\section*{Spherical bowing of a thinned silicon wafer under a copper film}

\subsection*{Problem}

A free silicon (001) wafer of diameter $200\ \mathrm{mm}$ is thinned to $h=150\ \mathrm{\mu m}$. One face carries a copper film of thickness $h_f=0.5\ \mathrm{\mu m}$ with uniform equibiaxial tensile stress $\sigma_f=100\ \mathrm{MPa}$. Find the curvature and the bow, and show that the spherical bowl is stable.

The wafer is modelled as an isotropic von K\'arm\'an plate with Young's modulus $E$, an assumed Poisson ratio $\nu=0.2$ and the biaxial modulus $M=E/(1-\nu)$ of (001) silicon. The compiled elastic constants are $C_{11}=165.64\ \mathrm{GPa}$ and $C_{12}=63.94\ \mathrm{GPa}$ (Oses 2018). The model has uniform curvatures, no gravity load and a film force $f=\sigma_f h_f$ per unit length that is independent of deformation. The film acts at the wafer surface, and its own stiffness is omitted. Deflection $w$ and curvature are positive towards the film side.

\subsection*{Result}

With $R$ the wafer radius and $k_0$ the linear Stoney curvature, the bowl curvature $k$ obeys
\begin{equation}
k_0=k\left[1+\frac{(1-\nu)R^4k^2}{16h^2}\right],\qquad
k_0=\frac{6f}{Mh^2}.
\label{law}
\end{equation}
The bowl is a strict energy minimum within the model for
\begin{equation}
k<k_c=\frac{4h}{R^2\sqrt{1+\nu}} .
\label{crit}
\end{equation}
For the data above, $k=0.0486\ \mathrm{m^{-1}}$ and the bow is $243\ \mathrm{\mu m}$. The bowl is stable.

\subsection*{Derivation}

\textbf{Membrane stress.} Along the principal axes let $w=(k_xx^2+k_yy^2)/2$ and $G=k_xk_y$. The mid-plane strains are $\varepsilon_x=u_{,x}+w_{,x}^2/2$, $\varepsilon_y=v_{,y}+w_{,y}^2/2$ and $\gamma_{xy}=u_{,y}+v_{,x}+w_{,x}w_{,y}$. Eliminating $u$ and $v$ gives
\begin{equation}
\varepsilon_{x,yy}+\varepsilon_{y,xx}-\gamma_{xy,xy}=w_{,xy}^2-w_{,xx}w_{,yy}=-G .
\end{equation}
Let $\sigma$ be the total membrane force per unit length, film included, divided by $h$. It equals the wafer's mean stress plus the uniform isotropic term $f/h$, which drops out of the derivatives. Hooke's law and in-plane equilibrium then give $\nabla^2(\sigma_x+\sigma_y)=-EG$. The solution with a traction-free edge is
\begin{equation}
\sigma_r=\frac{EG}{16}(R^2-r^2),\qquad
\sigma_\theta=\frac{EG}{16}(R^2-3r^2),\qquad \sigma_{r\theta}=0 .
\end{equation}

\textbf{Energy.} The film's work term is $f$ times the sum of the in-plane strains at $z=h/2$, which is $\varepsilon_x+\varepsilon_y-h(k_x+k_y)/2$. Completing the square in the mid-plane strains turns the stretching energy plus $f(\varepsilon_x+\varepsilon_y)$ into the elastic energy of $\sigma$ minus a constant. Its mean per unit area is
\begin{equation}
\frac{1}{\pi R^2}\int_0^R\frac{h}{2E}
\left(\sigma_r^2+\sigma_\theta^2-2\nu\sigma_r\sigma_\theta\right)2\pi r\,dr
=\frac{EhR^4G^2}{384}.
\end{equation}
Set $k_x=k+q$, $k_y=k-q$ and $D=Eh^3/[12(1-\nu^2)]$. Apart from the constant, the energy per unit area is
\begin{equation}
U=D\left[(1+\nu)k^2+(1-\nu)q^2\right]-fhk
+\frac{EhR^4}{384}(k^2-q^2)^2 .
\end{equation}

\textbf{Equilibrium.} $U$ is even in $q$, so $q=0$ satisfies $\partial U/\partial q=0$. The other condition is
\begin{equation}
\left.\frac{\partial U}{\partial k}\right|_{q=0}
=\frac{Eh^3k}{6(1-\nu)}-fh+\frac{EhR^4k^3}{96}=0 .
\end{equation}
Multiplication by $6(1-\nu)/(Eh^3)$ gives \eqref{law}. Its right-hand side increases strictly with $k$, so there is one real root.

\textbf{Stability.} At $q=0$ the mixed second derivative vanishes, $\partial^2U/\partial k^2>0$, and
\begin{equation}
\frac{\partial^2U}{\partial q^2}
=2D(1-\nu)\left[1-\frac{(1+\nu)R^4k^2}{16h^2}\right].
\end{equation}
This is positive for $k<k_c$, which proves \eqref{crit}. Inserting $k_c$ in \eqref{law} gives the Stoney curvature at bifurcation, $k_{0c}=2k_c/(1+\nu)$.

\subsection*{Evaluation}

For equibiaxial strain $\varepsilon$ in the (001) plane, zero normal stress requires $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. Hence
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=180\ \mathrm{GPa}.
\end{equation}
The film force is $f=50\ \mathrm{N/m}$, so
\begin{equation}
k_0=\frac{6\,(50\ \mathrm{N/m})}
{(180\ \mathrm{GPa})(150\ \mathrm{\mu m})^2}
=0.0740\ \mathrm{m^{-1}} .
\end{equation}
Define $y=\sqrt{1-\nu}\,R^2k/(4h)$ and $y_0=\sqrt{1-\nu}\,R^2k_0/(4h)$. Then \eqref{law} becomes $y+y^3=y_0$. The identity $\sinh3t=3\sinh t+4\sinh^3t$ solves it:
\begin{equation}
y=\frac{2}{\sqrt3}\sinh\left[\frac13\operatorname{arsinh}\left(\frac{3\sqrt3}{2}y_0\right)\right].
\end{equation}
With $R=100\ \mathrm{mm}$, $y_0=1.10$ and $y=0.724$. Therefore
\begin{equation}
k=\frac{4hy}{\sqrt{1-\nu}\,R^2}=0.0486\ \mathrm{m^{-1}},\qquad
\frac{kR^2}{2}=243\ \mathrm{\mu m}.
\end{equation}
The linear Stoney bow is $k_0R^2/2=370\ \mathrm{\mu m}$. Stretching thus lowers the bow by $34.4\,\%$.

The limit is $k_c=0.0548\ \mathrm{m^{-1}}$, which exceeds $k$, so the bowl is stable. At the same film thickness, bifurcation occurs at the film stress
\begin{equation}
\sigma_{f,c}=\frac{Mh^2}{6h_f}\,\frac{2k_c}{1+\nu}
=123\ \mathrm{MPa}.
\end{equation}
These values belong to the isotropic model with the assumed $\nu$.

The bow of the spherical bowl falls further and further below the linear Stoney bow as the film stress rises. Both are plotted against $\sigma_f$ for a wafer of diameter $200\ \mathrm{mm}$ and thickness $150\ \mathrm{\mu m}$ under a film of thickness $0.5\ \mathrm{\mu m}$, with $\nu=0.2$. The vertical line marks $\sigma_{f,c}=123\ \mathrm{MPa}$, to the right of which the spherical bowl is still an equilibrium but no longer a stable one.

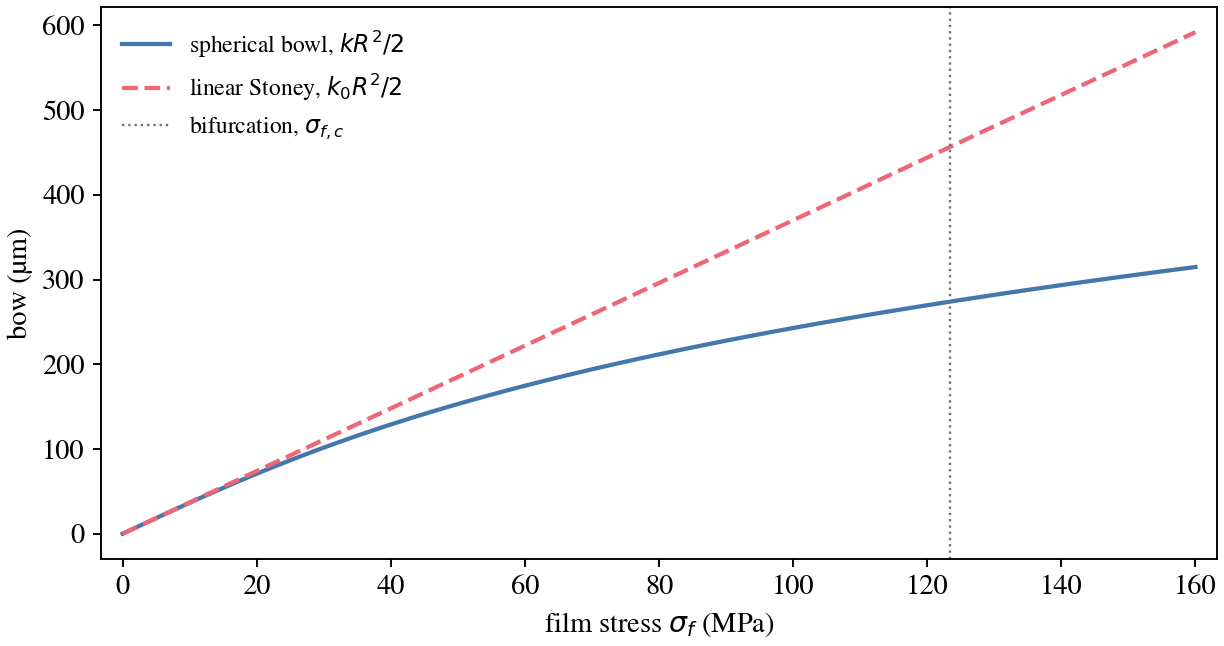

